# Counting mirrors to predict the cost of a k-point mesh

In a simple cubic crystal with full $O_h$ symmetry, 48 operations relate the wave vectors. We would like to compute only one k-point in 48. The actual saving $R$, total points divided by inequivalent points, is smaller, and an exact count tells us by how much.

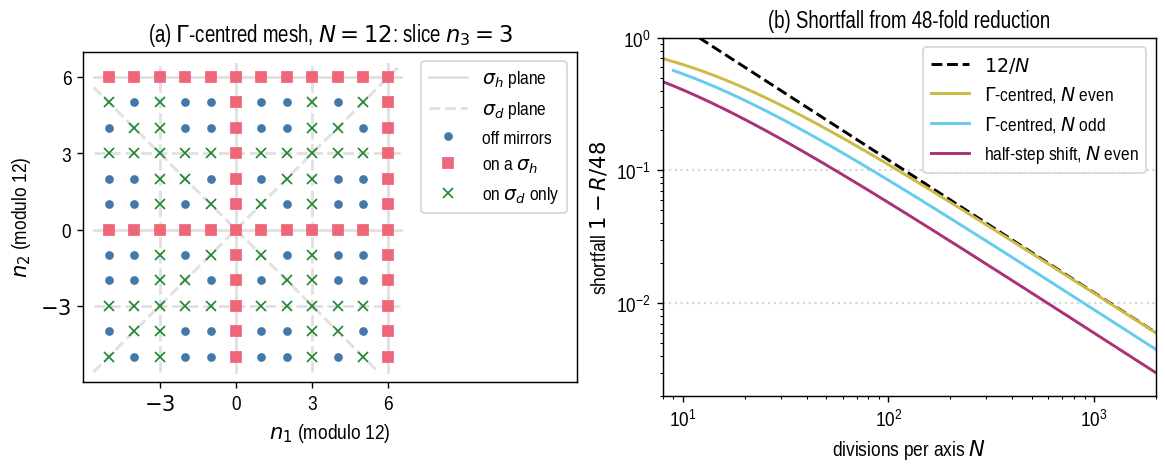

Start on the left, with one slice through a mesh of $N$ divisions per axis. A point on a mirror belongs to a smaller set of equivalent points, so it saves less. Count the grey lines: each is a mirror plane cutting the slice. Add two for the planes parallel to it, at $n_3=0$ and $n_3=6$. Your total is the numerator of the black dashed line on the right.

Here is why. One plane holds $N^2$ of the $N^3$ points, a share $1/N$. Its points generally come in sets of 24 instead of 48, so they cost double. With $P$ planes, and $N$ much larger than $P$,

$$1-\frac{R}{48}\approx\frac{P}{N}.$$

Now shift the mesh by half a step along all three axes, keeping $N$ even. The planes marked by salmon squares lose their points, as do the two parallel ones. The diagonal mirrors, with the green crosses, keep theirs. Follow the lower dotted line on the right and read where magenta and yellow cross it. The ratio of those two $N$ values is the ratio of the plane counts.

Now take a new case: a simple tetragonal crystal with point group $D_{4h}$, 16 operations, and the same even $N$ along each axis. Before I go on, count its planes.

Three mirrors are perpendicular to the axes, and each fixes two planes of points. Only two diagonal mirrors remain, with one plane each. So $P=8$, and the shortfall from 16-fold reduction is about $8/N$. The half-step shift leaves $2/N$. At $N=100$ that means 8% against 2%: the shift cuts the shortfall by four here, twice the factor it achieves in the cubic crystal.